**Final grain density of a crystallised amorphous silicon film**

An amorphous silicon film is annealed at constant temperature until it is fully crystalline. Its final grain density follows from a competition: new nuclei appear in the amorphous area while existing grains consume that area. The problems below build the density from this competition.

Premises and symbols:
- The film has thickness h, is laterally unbounded and is wholly amorphous at time t = 0.
- Nuclei of zero initial size appear at random and independently, at a constant rate I per unit volume of amorphous material.
- Each grain edge advances at constant speed v in the plane and stops where it meets another grain. Grains do not coarsen afterwards.
- The thickness is much smaller than the grain size. Each grain is therefore treated as a disc that spans the film from its birth. Problem 5 tests this step.
- N is the expected number of grains per unit film area after complete crystallisation.

**Problem 1. From nuclei to covered area**

(a) Find the nucleation rate J per unit film area. (b) Show that the crystallised region is unchanged if fictitious nuclei are also allowed, at the same rate, inside material that is already crystalline.

Solution.

(a) A unit area of amorphous film contains the volume h, so J = I h.

(b) Without obstruction, a grain born at time s covers at time t a disc of radius v(t − s). Obstruction by neighbours does not change the union of these discs. Take any point in the union and the nucleus whose edge would arrive there first. If another grain blocked the straight path from that nucleus, the other grain would reach the point earlier still, which contradicts the choice.

Now let a fictitious nucleus appear at time s at a point q inside a real grain, which was born at time s₀ at a point p. The distance from p to q is at most v(s − s₀). At time t, any point of the fictitious disc lies within v(t − s) of q. By the triangle inequality it lies within v(t − s) + v(s − s₀) = v(t − s₀) of p. The real grain's disc already contains it, so the fictitious nucleus adds no area.

The gain is that real and fictitious nuclei together form a Poisson process with the constant rate J over the whole film.

**Problem 2. The amorphous fraction**

Find the probability A(t) that a given point is still amorphous at time t.

Solution.

A nucleus born at time s has reached the point by time t if it lies within the distance v(t − s). The area from which this is possible is πv²(t − s)². The expected number of nuclei that have reached the point is therefore

E(t) = ∫₀ᵗ J πv²(t − s)² ds = πJv²t³/3.

The point is amorphous if this number is zero. For a Poisson process that has the probability

A(t) = exp(−πJv²t³/3) = exp(−(t/τ)³), with τ = [3/(πJv²)]^(1/3).

One power of t comes from the accumulation of nuclei and two come from the growth of disc area. The time τ is the one at which the amorphous fraction has fallen to 1/e.

**Problem 3. The final density**

Count the real nuclei and find N.

Solution.

Real nuclei form in amorphous area alone. Whether a point is amorphous at time t depends on earlier events, which are independent of nucleation in the next interval dt. The density of real grains therefore grows as dN/dt = J A(t). With u = t/τ,

N = J ∫₀^∞ exp(−(t/τ)³) dt = Jτ ∫₀^∞ exp(−u³) du.

Substitute w = u³, so that du = (1/3) w^(−2/3) dw. The integral becomes (1/3)Γ(1/3) = Γ(4/3). Hence N = Γ(4/3) Jτ.

Inserting τ gives Jτ = (3/π)^(1/3) J^(1 − 1/3) v^(−2/3) = (3/π)^(1/3) (J/v)^(2/3). With J = I h,

N = Γ(4/3) (3/π)^(1/3) (I h/v)^(2/3) = C (I h/v)^(2/3), where C = 0.8794.

Units confirm the form: I h/v is an inverse volume, and its power 2/3 is an inverse area.

**Problem 4. Grain diameter and anneal time**

Define the grain diameter D as the diameter of a circle whose area equals the mean grain area. (a) Find D. (b) Find the time t_f at which the amorphous fraction has fallen to f. (c) By what factor must I fall to double D at fixed v and h, and what happens to t_f?

Solution.

(a) The grains fill the film, so their mean area is 1/N. From πD²/4 = 1/N,

D = 2/√(πN) = [2/√(πC)] (v/(I h))^(1/3) = 1.203 (v/(I h))^(1/3).

(b) Setting exp(−(t_f/τ)³) = f gives t_f = τ [ln(1/f)]^(1/3).

(c) Since D varies as I^(−1/3), doubling D requires I to fall by a factor of 2³ = 8. The time τ also varies as I^(−1/3), so t_f doubles too. At fixed v and h, larger grains obtained through a lower nucleation rate cost anneal time in the same proportion.

**Problem 5. How thin must the film be?**

Drop the disc approximation. Let nuclei appear at any depth and let grains grow at the speed v in depth as well as in the plane. Bound the resulting change in N in terms of b = h/(vτ).

Solution.

Consider a point in the film and nuclei in a thin layer at a depth separation d from it. A nucleus of age a has reached the point if its in-plane distance r satisfies r² + d² < v²a². The in-plane area available is π(v²a² − d²) for a > d/v, and zero for younger nuclei. Integrating over age for d < vt gives

∫ π(v²a² − d²) da, from d/v to t, = (πv²t³/3) g(q), with g(q) = 1 − 3q² + 2q³ and q = d/(vt).

For q ≥ 1 the layer contributes nothing, so g = 0 there. The function g falls from 1 to 0 as q goes from 0 to 1, and it satisfies 1 − 3q² ≤ g(q) ≤ 1 for every q ≥ 0.

No layer is farther away than h, so q ≤ h/(vt) = b/u with u = t/τ. The expected number E of nuclei that have reached the point therefore obeys

u³ − 3b²u ≤ E ≤ u³.

The argument of Problem 1 about fictitious nuclei holds in three dimensions too, so the local amorphous probability is exp(−E). Integrating the nucleation rate over depth and time then gives

1 ≤ N/N_disc ≤ B(b), with B(b) = [1/Γ(4/3)] ∫₀^∞ exp(−u³ + 3b²u) du.

Here N_disc is the result of Problem 3. The bound B tends to 1 as b tends to 0. Because D = 1.22 vτ, a small b means the same as a thickness much smaller than the grain diameter.

**Problem 6. A disilane-deposited film with a lower nucleation rate**

A model amorphous silicon film deposited from disilane is 100 nm thick. Its assumed nucleation rate is 10⁸ cm⁻³ s⁻¹. A reference film of the same thickness has an assumed rate of 10⁹ cm⁻³ s⁻¹. Both have an assumed growth speed of 0.1 nm/s at the anneal temperature. Find the grain density, the grain diameter and the time to reach an amorphous fraction f = 0.01. Check the disc approximation.

Solution.

For the disilane film, the area rate is J = I h = 1000 cm⁻² s⁻¹, and the ratio that sets the density is I h/v = 1.00 × 10¹¹ cm⁻³. Problem 3 then gives

N = 0.8794 × (1.00 × 10¹¹ cm⁻³)^(2/3) = 1.89 × 10⁷ cm⁻².

The same formulas, with those of Problem 4, give for the two films:

Disilane film:
- N = 1.89 × 10⁷ cm⁻²
- D = 2590 nm
- t_f = 3.53 × 10⁴ s

Reference film:
- N = 8.79 × 10⁷ cm⁻²
- D = 1200 nm
- t_f = 1.64 × 10⁴ s

The nucleation rate of the disilane film is lower by a factor of 10. Its grain density is lower by a factor of 4.64, and its grain diameter and anneal time are both larger by a factor of 2.15.

The plot below shows how the density of real grains, the integral of J A(t) from Problem 3, builds up during the anneal in both films, with h = 100 nm and v = 0.1 nm/s. Each curve starts with the slope J and levels off as the amorphous area is used up. The reference film levels off earlier, yet at the higher density, because its nucleation rate is larger.

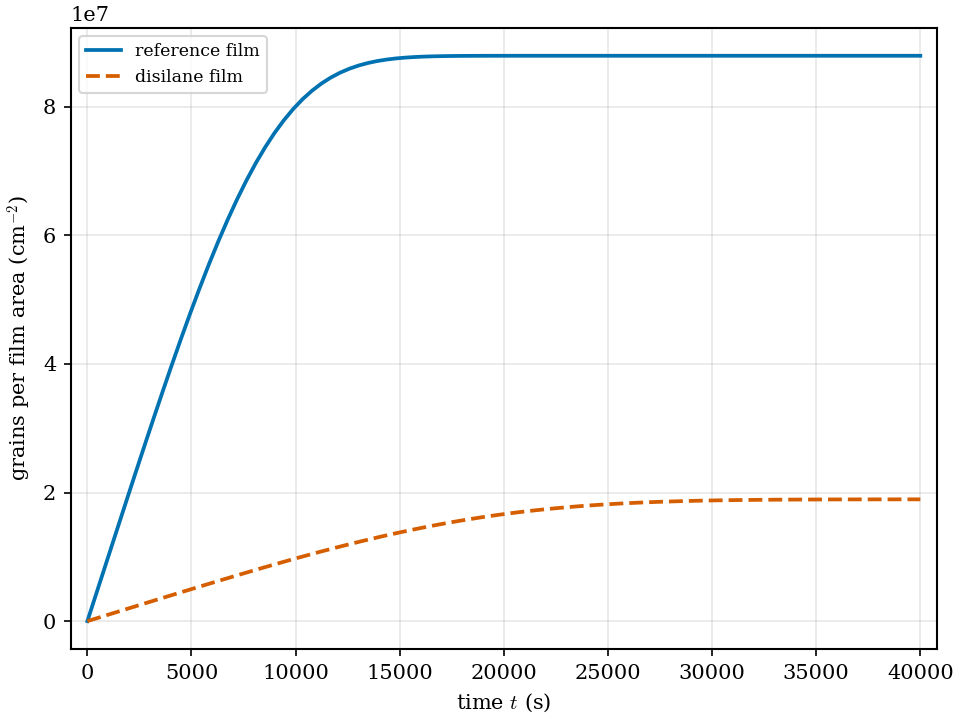

In both films the thickness is less than a tenth of the grain diameter. For the disilane film b = 0.0471, and the bound of Problem 5 limits the increase of N through finite thickness to 0.34 %. For the reference film b = 0.102, and the limit is 1.6 %. The disc approximation is thus tighter for the film with fewer nuclei, because its grains are wider at the same thickness.

These values belong to the model films with the assumed I and v. For any other pair of constant rates that meets the premises, the final density follows from

N = Γ(4/3) (3/π)^(1/3) (I h/v)^(2/3).